\section*{The Pines demon: acoustic plasmon of a two-carrier metal}

In a degenerate liquid of light and heavy charge carriers, the light carriers screen the plasma oscillation of the heavy ones and turn it into a wave whose frequency is proportional to its wave number. This wave is the acoustic plasmon, or Pines demon. Its speed and its Landau damping follow from four premises.

\subsection*{Premises and notation}

SI units are used. Perturbations vary as $\exp[i(\mathbf q\cdot\mathbf r-\omega t)]$ with real $\mathbf q$, so that $\mathrm{Im}\,\omega<0$ means damping. Modes are taken with $\mathrm{Re}\,\omega>0$.

\textbf{(P1)} The system is three-dimensional and homogeneous. It contains two species of spin-$1/2$ fermions, $j=l$ (light) and $j=h$ (heavy), with charges $Q_j$, number densities $n_j$ and energies $\hbar^2k^2/2m_j$. Any net charge is cancelled by a rigid uniform background that does not polarise.

\textbf{(P2)} The temperature is zero, and in equilibrium each species fills its own Fermi sphere. There are no collisions and no transitions from one species to the other.

\textbf{(P3)} Each species responds linearly, as an ideal Fermi gas, to the total electrostatic potential, which includes the potential of the charges induced in both species. This is the random-phase approximation.

The Fermi wave number, the Fermi velocity and the density of states per volume at the Fermi energy, for both spins together, are
\begin{equation}
k_{Fj}=(3\pi^2n_j)^{1/3},\qquad v_j=\frac{\hbar k_{Fj}}{m_j},\qquad
N_j=\frac{m_jk_{Fj}}{\pi^2\hbar^2}=\frac{3n_j}{m_jv_j^2}.
\label{eq:fermi}
\end{equation}
The plasma frequency $\omega_j$ and the Thomas--Fermi wave number $\kappa_j$ of each species are defined by
\begin{equation}
\omega_j^2=\frac{n_jQ_j^2}{\varepsilon_0m_j},\qquad
\kappa_j^2=\frac{Q_j^2N_j}{\varepsilon_0}=\frac{3\omega_j^2}{v_j^2}.
\label{eq:scales}
\end{equation}
They fix the speed
\begin{equation}
s=\frac{\omega_h}{\kappa_l}=\frac{v_l}{\sqrt3}\,\frac{\omega_h}{\omega_l}.
\label{eq:s}
\end{equation}

\textbf{(P4)} The velocities are ordered as $v_h\ll s\ll v_l$, and the wavelength is long. Precisely, the five ratios
\begin{equation}
\lambda=\frac{s}{v_l},\qquad \eta=\frac{v_h}{s},\qquad y=\frac{q}{\kappa_l},\qquad
b_l=\frac{q}{k_{Fl}},\qquad b_h=\frac{q}{k_{Fh}}
\label{eq:small}
\end{equation}
are small compared with one. The symbol $O_p$ stands for terms of total degree $p$ or higher in these ratios.

\subsection*{Statement}

\textbf{(a) Dispersion and damping.} Under (P1)--(P4) the dielectric function has a simple zero which, to leading order, is given by
\begin{equation}
\mathrm{Re}\,\omega=sq,\qquad
\frac{\mathrm{Im}\,\omega}{\mathrm{Re}\,\omega}=-\frac{\pi}{4}\,\frac{s}{v_l}.
\label{eq:main}
\end{equation}

\textbf{(b) Next order.} The same zero satisfies
\begin{equation}
\begin{aligned}
\mathrm{Re}\,\omega&=sq\left[1+\left(\frac12-\frac{5\pi^2}{32}\right)\lambda^2+\frac{3\eta^2}{10}-\frac{y^2}{2}+\frac{b_l^2}{24}+O_4\right],\\
\mathrm{Im}\,\omega&=-\frac{\pi}{4}\lambda\,sq\,[1+O_2].
\end{aligned}
\label{eq:next}
\end{equation}

\textbf{(c) Neutrality.} The amplitudes $\rho_l$ and $\rho_h$ of the two charge densities in the mode cancel as $q\to0$:
\begin{equation}
\frac{\rho_l+\rho_h}{\rho_l}=-\frac{q^2}{\kappa_l^2}\,[1+O_1].
\label{eq:neutral}
\end{equation}

\textbf{(d) Ions as heavy carriers.} If the light carriers are electrons of mass $m_e$ and charge $-e$, neutralised by mobile ions of mass $M$ and charge $Ze$, then $s$ is the Bohm--Staver sound speed,
\begin{equation}
s=v_l\sqrt{\frac{Zm_e}{3M}},\qquad
\frac{\mathrm{Im}\,\omega}{\mathrm{Re}\,\omega}=-\frac{\pi}{4}\sqrt{\frac{Zm_e}{3M}}.
\label{eq:BS}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. Response of one species.}
Drop the index $j$ for the moment. Let $E_{\mathbf k}=\hbar^2k^2/2m$, and let $\theta_{\mathbf k}$ be the equilibrium occupation, equal to one for $E_{\mathbf k}$ below the Fermi energy $E_F$ and zero above it. A potential of amplitude $\phi$ adds a potential energy of amplitude $Q\phi$ to the one-particle Hamiltonian $H$. Take $\mathrm{Im}\,\omega>0$ first, so that the perturbation vanishes in the remote past and the response is causal.

By (P2) and (P3) the one-particle density matrix $D$ obeys $i\hbar\,\partial D/\partial t=[H,D]$. The perturbation connects $\mathbf k$ with $\mathbf k+\mathbf q$, and the terms of first order give
\begin{equation}
(\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q})\,
\langle\mathbf k+\mathbf q|\delta D|\mathbf k\rangle
=(\theta_{\mathbf k}-\theta_{\mathbf k+\mathbf q})\,Q\phi .
\end{equation}
The amplitude of the induced density is the sum of these matrix elements over $\mathbf k$ and spin, per unit volume. Write it as $\delta n=\chi Q\phi$. After the shift $\mathbf k\to\mathbf k-\mathbf q/2$ the energy difference is $\hbar^2\mathbf k\cdot\mathbf q/m$, and $\chi$ is the Lindhard function
\begin{equation}
\chi(q,\omega)=2\int\frac{d^3k}{(2\pi)^3}\,
\frac{\theta_{\mathbf k-\mathbf q/2}-\theta_{\mathbf k+\mathbf q/2}}{\hbar\omega-\hbar^2\,\mathbf k\cdot\mathbf q/m}.
\label{eq:lindhard}
\end{equation}

\paragraph{Step 2. Reduction to the Fermi surface.}
The numerator of \eqref{eq:lindhard} is the integral of a derivative along the segment $\mathbf k'=\mathbf k+\xi\mathbf q$ with $-1/2\le\xi\le1/2$. Since the derivative of the occupation with respect to energy is $-\delta(E-E_F)$,
\begin{equation}
\theta_{\mathbf k-\mathbf q/2}-\theta_{\mathbf k+\mathbf q/2}
=\int_{-1/2}^{1/2}d\xi\;\frac{\hbar^2\,\mathbf k'\cdot\mathbf q}{m}\,\delta(E_{\mathbf k'}-E_F).
\end{equation}
Use $\mathbf k'$ as the integration variable at fixed $\xi$. The delta function puts it on the Fermi sphere, where $\hbar\,\mathbf k'\cdot\mathbf q/m=qv\mu$ and $\mu$ is the cosine of the angle between $\mathbf k'$ and $\mathbf q$. The denominator becomes $\hbar(\omega+\xi\hbar q^2/m-qv\mu)$, and the integral over $\mathbf k'$ becomes $N$ times an average over $\mu$. Dividing numerator and denominator by $\hbar qv$, and restoring the index, gives
\begin{equation}
\chi_j=-N_j\bar f_j,\qquad
\bar f_j=\int_{-1/2}^{1/2}d\xi\;f\!\left(\frac{\omega}{qv_j}+\xi b_j\right),
\label{eq:average}
\end{equation}
where
\begin{equation}
f(u)=\frac12\int_{-1}^{1}\frac{\mu\,d\mu}{\mu-u}
=1-\frac u2\ln\frac{u+1}{u-1},\qquad \mathrm{Im}\,u>0 .
\label{eq:f}
\end{equation}
The last form follows from $\mu/(\mu-u)=1+u/(\mu-u)$, with the principal branch of the logarithm. No expansion in $q$ has been made so far.

\paragraph{Step 3. Continuation to damped frequencies.}
A damped mode lies below the real axis, so $f$ has to be continued analytically from above. The continuation depends on where the axis is crossed.

For $\mathrm{Im}\,u>0$ the ratio $(u+1)/(u-1)$ lies in the lower half-plane. When $u$ approaches the interval $(-1,1)$, the ratio approaches the negative real axis from below, and its logarithm tends to $2\,\mathrm{artanh}\,u-i\pi$. The continuation through this interval is therefore
\begin{equation}
f_<(u)=1-u\,\mathrm{artanh}\,u+\frac{i\pi}{2}u
=1+\frac{i\pi}{2}u-u^2-\frac{u^4}{3}-\dots,\qquad |u|<1 .
\label{eq:slow}
\end{equation}
For $|u|>1$, expand $1/(\mu-u)$ in \eqref{eq:f} as a geometric series in $\mu/u$. Odd powers of $\mu$ integrate to zero, and
\begin{equation}
f_>(u)=1-u\,\mathrm{artanh}\frac1u
=-\sum_{p=1}^{\infty}\frac{1}{(2p+1)\,u^{2p}}
=-\frac{1}{3u^2}-\frac{1}{5u^4}-\dots
\label{eq:fast}
\end{equation}
This series is analytic for $|u|>1$ and real on the real axis. The imaginary term of \eqref{eq:slow} comes from the pole at $\mu=u$. For real $u>1$ this pole lies outside the range of integration.

\paragraph{Step 4. The dielectric function.}
By \eqref{eq:scales} and \eqref{eq:average}, the charge density induced in species $j$ is
\begin{equation}
\rho_j=Q_j^2\chi_j\phi=-\varepsilon_0\kappa_j^2\bar f_j\,\phi .
\label{eq:rho}
\end{equation}
By (P3) the same $\phi$ acts on both species, and it obeys Poisson's equation $\varepsilon_0q^2\phi=\rho_{\rm ext}+\rho_l+\rho_h$, with $\rho_{\rm ext}$ an external charge density. Inserting \eqref{eq:rho} gives $\varepsilon_0q^2\varepsilon\,\phi=\rho_{\rm ext}$, where
\begin{equation}
\varepsilon(q,\omega)=1+\frac{\kappa_l^2}{q^2}\bar f_l+\frac{\kappa_h^2}{q^2}\bar f_h .
\label{eq:eps}
\end{equation}
A free oscillation has $\phi\ne0$ with $\rho_{\rm ext}=0$, and hence $\varepsilon(q,\omega)=0$.

If $q\to0$ at fixed $\omega$, both species are described by \eqref{eq:fast}, and $\kappa_j^2\bar f_j/q^2\to-\omega_j^2/\omega^2$. The zero of \eqref{eq:eps} is then the ordinary plasmon, $\omega^2=\omega_l^2+\omega_h^2$.

\paragraph{Step 5. The screened heavy plasmon.}
Now let the phase velocity lie between the Fermi velocities, $qv_h\ll|\omega|\ll qv_l$. The light carriers are described by \eqref{eq:slow} and the heavy ones by \eqref{eq:fast}. The leading terms give
\begin{equation}
\varepsilon\simeq1+\frac{\kappa_l^2}{q^2}\left(1+\frac{i\pi}{2}\frac{\omega}{qv_l}\right)-\frac{\omega_h^2}{\omega^2}.
\label{eq:lead}
\end{equation}
Without the imaginary term, this expression vanishes at
\begin{equation}
\omega^2=\frac{\omega_h^2}{1+\kappa_l^2/q^2}.
\end{equation}
The squared plasma frequency of the heavy carriers is thus divided by the static dielectric function of the light ones. For $q\ll\kappa_l$ the divisor grows as $1/q^2$, and $\omega=\omega_hq/\kappa_l=sq$. This root lies in the assumed range of phase velocities when $v_h\ll s\ll v_l$, which is (P4).

\paragraph{Step 6. Existence of the root.}
To control the terms left out of \eqref{eq:lead}, put $z=\omega/(sq)$. Then $\omega/(qv_l)=\lambda z$ and $\omega/(qv_h)=z/\eta$, and \eqref{eq:scales} gives $\kappa_h^2/\kappa_l^2=3s^2/v_h^2=3/\eta^2$. With $G=y^2\varepsilon$, the mode equation is
\begin{equation}
G(z)=y^2+\int_{-1/2}^{1/2}d\xi\left[f_<(\lambda z+\xi b_l)
+\frac{3}{\eta^2}\,f_>\!\left(\frac z\eta+\xi b_h\right)\right]=0 .
\label{eq:G}
\end{equation}
By \eqref{eq:fast}, the heavy term of the integrand equals
\begin{equation}
-\frac{1}{(z+\xi\eta b_h)^2}-\frac{3\eta^2}{5\,(z+\xi\eta b_h)^4}-\dots,
\end{equation}
which is regular at $\eta=0$. For $|z-1|\le1/2$ and sufficiently small ratios \eqref{eq:small}, this series and the series \eqref{eq:slow} converge uniformly. Hence $G$ is analytic in $z$ and in the five ratios. The averages of $\xi$ and $\xi^2$ are $0$ and $1/12$, so that
\begin{equation}
G(z)=1-\frac1{z^2}+\frac{i\pi}{2}\lambda z+y^2-\lambda^2z^2-\frac{b_l^2}{12}-\frac{3\eta^2}{5z^4}+O_4 .
\label{eq:Gseries}
\end{equation}
The ratio $b_h$ first enters through the product $\eta^2b_h^2$, which belongs to $O_4$.

When all five ratios vanish, $G=1-1/z^2$. This function has a zero at $z=1$ with $\partial G/\partial z=2\neq0$. By the implicit function theorem for analytic functions, $G$ has for small ratios a unique zero near $z=1$. That zero is simple and is a convergent power series in the ratios.

\paragraph{Step 7. Expansion of the root.}
Write $z=1+z_1+z_2+\dots$, with $z_p$ of degree $p$, so that $1/z^2=1-2z_1-2z_2+3z_1^2+O_3$. The terms of first degree in \eqref{eq:Gseries} give
\begin{equation}
2z_1+\frac{i\pi}{2}\lambda=0,\qquad z_1=-\frac{i\pi}{4}\lambda .
\label{eq:z1}
\end{equation}
Thus $\omega=sq\,(1-i\pi\lambda/4)$ to first order, which proves (a). The terms of second degree give
\begin{equation}
2z_2-3z_1^2+\frac{i\pi}{2}\lambda z_1+y^2-\lambda^2-\frac{b_l^2}{12}-\frac{3\eta^2}{5}=0 .
\end{equation}
By \eqref{eq:z1}, the two terms containing $z_1$ add up to $3\pi^2\lambda^2/16+\pi^2\lambda^2/8=5\pi^2\lambda^2/16$. Therefore
\begin{equation}
z_2=\left(\frac12-\frac{5\pi^2}{32}\right)\lambda^2+\frac{3\eta^2}{10}-\frac{y^2}{2}+\frac{b_l^2}{24}.
\label{eq:z2}
\end{equation}

The orders of the remainders follow from symmetry. Apart from its term $i\pi u/2$, the function $f_<$ is even with real coefficients, and the range of $\xi$ is symmetric. Hence $G$ is a series with real coefficients in $z-1$, $i\lambda$, $\eta^2$, $y^2$, $b_l^2$ and $b_h^2$. The root is then a series with real coefficients in the last five of these quantities. Its real part contains terms of even degree alone, and its imaginary part is $\lambda$ times such a series. This proves (b).

\paragraph{Step 8. The charge carried by the mode.}
With $\rho_{\rm ext}=0$, Poisson's equation reads $\rho_l+\rho_h=\varepsilon_0q^2\phi$. Division by \eqref{eq:rho} for the light species gives
\begin{equation}
\frac{\rho_l+\rho_h}{\rho_l}=-\frac{q^2}{\kappa_l^2\,\bar f_l}.
\end{equation}
At the root, $\bar f_l=1+O_1$ by \eqref{eq:slow}, which proves (c). In the limit $q\to0$ the density amplitudes therefore obey $Q_l\,\delta n_l=-Q_h\,\delta n_h$. Two species with charges of the same sign oscillate in antiphase, and two species with opposite signs oscillate in phase.

\paragraph{Step 9. Ions as heavy carriers.}
Treat the heavy carriers as a cold fluid, at rest in equilibrium, with velocity amplitude $w$ along $\mathbf q$. Newton's law, $-i\omega m_hw=-iqQ_h\phi$, and the continuity equation, $\omega\,\delta n_h=qn_hw$, give
\begin{equation}
w=\frac{qQ_h\phi}{m_h\omega},\qquad
\rho_h=\varepsilon_0q^2\,\frac{\omega_h^2}{\omega^2}\,\phi .
\label{eq:cold}
\end{equation}
The fluid contributes $-\omega_h^2/\omega^2$ to $\varepsilon$, and so $-1/z^2$ to $G$. This is the heavy term of \eqref{eq:G} at $\eta=0$. No statistics entered \eqref{eq:cold}, so (a) holds for cold ions of any spin that move in the self-consistent potential.

For ions, $Q_h=Ze$ and $m_h=M$, and neutrality requires $n_h=n_l/Z$. Then $\omega_h^2/\omega_l^2=Zm_e/M$ by \eqref{eq:scales}. Inserting this ratio in \eqref{eq:s} and \eqref{eq:main} gives \eqref{eq:BS} and proves (d).

\subsection*{Consequences}

\paragraph{The velocity window.}
By \eqref{eq:scales} and \eqref{eq:s}, the two velocity ratios are
\begin{equation}
\lambda^2=\frac{\omega_h^2}{3\omega_l^2},\qquad
\eta^2=\frac{3\kappa_l^2}{\kappa_h^2}.
\end{equation}
Premise (P4) thus requires the light species to have the larger plasma frequency and the heavy species the larger Thomas--Fermi wave number. For charges of equal magnitude, \eqref{eq:fermi} gives
\begin{equation}
\lambda^2=\frac13\,\frac{m_l}{m_h}\,\frac{n_h}{n_l},\qquad
\eta^2=3\,\frac{m_l}{m_h}\left(\frac{n_l}{n_h}\right)^{1/3}.
\label{eq:window}
\end{equation}
At a fixed ratio of densities, both tend to zero as $m_l/m_h\to0$.

\paragraph{Stiffness and inertia.}
The kinetic energy per volume of the electron gas is $U=\frac35n_lE_F$, which is proportional to $n_l^{5/3}$. Its bulk modulus is $B=n_l^2\,d^2U/dn_l^2=\frac23n_lE_F=\frac13n_lm_ev_l^2$. With $n_h=n_l/Z$, the speed \eqref{eq:BS} can be written as
\begin{equation}
s^2=\frac{B}{n_hM}.
\end{equation}
The Bohm--Staver wave is sound in a medium that has the stiffness of the electron gas and the mass density of the ions.

\paragraph{Energy balance.}
The damping rate also follows from the flow of energy. Work to leading order, with $\omega=sq$ and real $\phi$, and average over a period. By \eqref{eq:cold}, the kinetic energy of the heavy carriers per volume is $n_hm_hw^2/4=\varepsilon_0\kappa_l^2\phi^2/4$. A change $\delta n_l$ shifts the Fermi energy of the light carriers by $\delta n_l/N_l$, so their mean energy of compression is $|\delta n_l|^2/(4N_l)$. Since $\delta n_l=-N_lQ_l\phi$, this is also $\varepsilon_0\kappa_l^2\phi^2/4$. The field energy $\varepsilon_0q^2\phi^2/4$ is smaller than either by the factor $y^2$. The energy density of the wave is therefore $W=\varepsilon_0\kappa_l^2\phi^2/2$.

The light carriers carry the current $J_l=\omega\rho_l/q$ in the field $\mathcal E=-iq\phi$. By \eqref{eq:rho} and \eqref{eq:slow} they absorb, per volume, the power
\begin{equation}
P=\frac12\,\mathrm{Re}\,(J_l^*\mathcal E)
=\frac{\omega}{2}\,\varepsilon_0\kappa_l^2\phi^2\,\mathrm{Im}\,\bar f_l
=\frac{\pi}{4}\,\lambda\,\omega\,\varepsilon_0\kappa_l^2\phi^2 .
\end{equation}
The energy decays at twice the rate of the amplitude, so $-\mathrm{Im}\,\omega=P/(2W)=\pi\lambda\omega/4$, in agreement with \eqref{eq:main}. The energy goes to light carriers in the transitions $\mathbf k-\mathbf q/2\to\mathbf k+\mathbf q/2$ for which the denominator of \eqref{eq:lindhard} vanishes. Their velocity component along $\mathbf q$, averaged over the initial and final states, is $\hbar\,\mathbf k\cdot\mathbf q/(m_lq)=\omega/q=s$, which identifies the loss as Landau damping.

\subsection*{Numerical illustration: metallic hydrogen}

Take a uniform liquid of electrons and protons, each of density $n$, with $4\pi(r_sa_0)^3n/3=1$, where $a_0$ is the Bohr radius and $r_s=1.4$. Premises (P1)--(P3) are assumed for both species, with the free masses $m_e$ and $m_p$, and the numbers below are those of this model. The density is $n=0.587$~\AA$^{-3}$, and the common Fermi wave number is $k_F=2.59$~\AA$^{-1}$. Equations \eqref{eq:fermi} and \eqref{eq:scales} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & electrons ($l$) & protons ($h$)\\
\hline
$v_j$ (km/s) & 2999 & 1.63\\
$\hbar\omega_j$ (eV) & 28.5 & 0.664\\
$\kappa_j$ (\AA$^{-1}$) & 2.50 & 107\\
\hline
\end{tabular}
\end{center}

The speed of the mode, from \eqref{eq:s} or from \eqref{eq:BS} with $Z=1$, is
\begin{equation}
s=v_l\sqrt{\frac{m_e}{3m_p}}=40.4\ \mathrm{km/s}.
\end{equation}
By \eqref{eq:window}, $\lambda=\sqrt{m_e/3m_p}=0.0135$ and $\eta=\sqrt{3m_e/m_p}=0.0404$, both independent of $r_s$. The relative damping is $\mathrm{Im}\,\omega/\mathrm{Re}\,\omega=-0.0106$, so the amplitude falls to $1/\mathrm e$ of its initial value in $2/(\pi^2\lambda)=15.0$ periods.

Choose $q=0.05\,k_F$. Then $b_l=b_h=0.05$ and $y=0.0519$, and all five ratios \eqref{eq:small} are below $1/10$. To leading order the mode has the energy $\hbar sq=34.4$~meV and the amplitude decay time $1/|\mathrm{Im}\,\omega|=1.81$~ps. Electrons and protons move in phase, and by \eqref{eq:neutral} the net charge amplitude is 0.269 percent of that of the electrons. Equations \eqref{eq:z1} and \eqref{eq:z2} give
\begin{equation}
1+z_1+z_2=0.999059-0.010582\,i .
\end{equation}

The unexpanded equation \eqref{eq:G} can be solved at the same $q$. Its integrals follow from the antiderivatives $u/2+\frac12(1-u^2)\,\mathrm{artanh}\,u+i\pi u^2/4$ of $f_<$ and $u/2+\frac12(1-u^2)\,\mathrm{artanh}(1/u)$ of $f_>$. Newton's method then gives
\begin{equation}
\frac{\omega}{sq}=0.999065-0.010526\,i .
\end{equation}
The leading-order result \eqref{eq:main} reproduces both the frequency and the relative damping of this root to within one percent.

The mode energy rises linearly from zero, far below the unscreened proton plasma energy $\hbar\omega_h=664$~meV, and bends below the line $\hbar sq$ as the screening by the electrons weakens with growing $q$. The figure shows this for hydrogen at $r_s=1.4$, comparing the leading order \eqref{eq:main}, the next order \eqref{eq:next} and the screened heavy plasmon $\omega=\omega_h/\sqrt{1+\kappa_l^2/q^2}$ of Step 5. The three curves nearly coincide at $q=0.05\,k_F$ and separate as $q$ approaches $\kappa_l=0.96\,k_F$, where (P4) no longer holds.

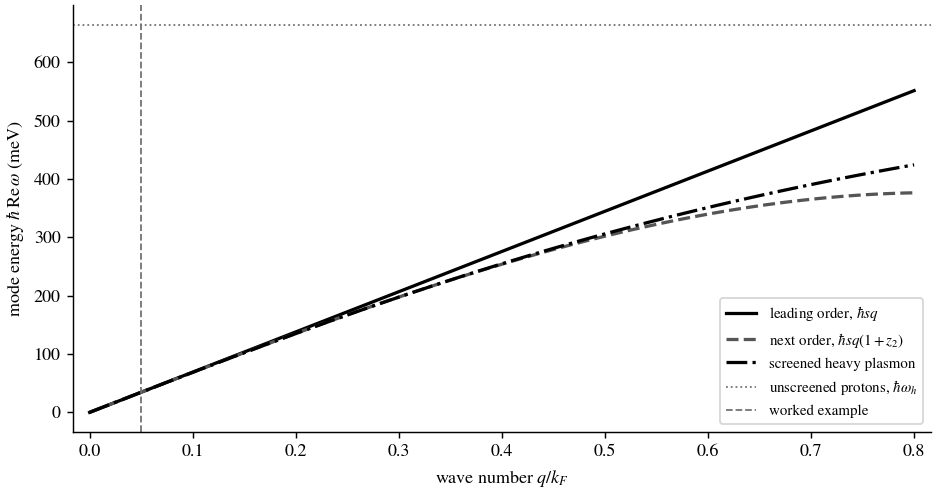

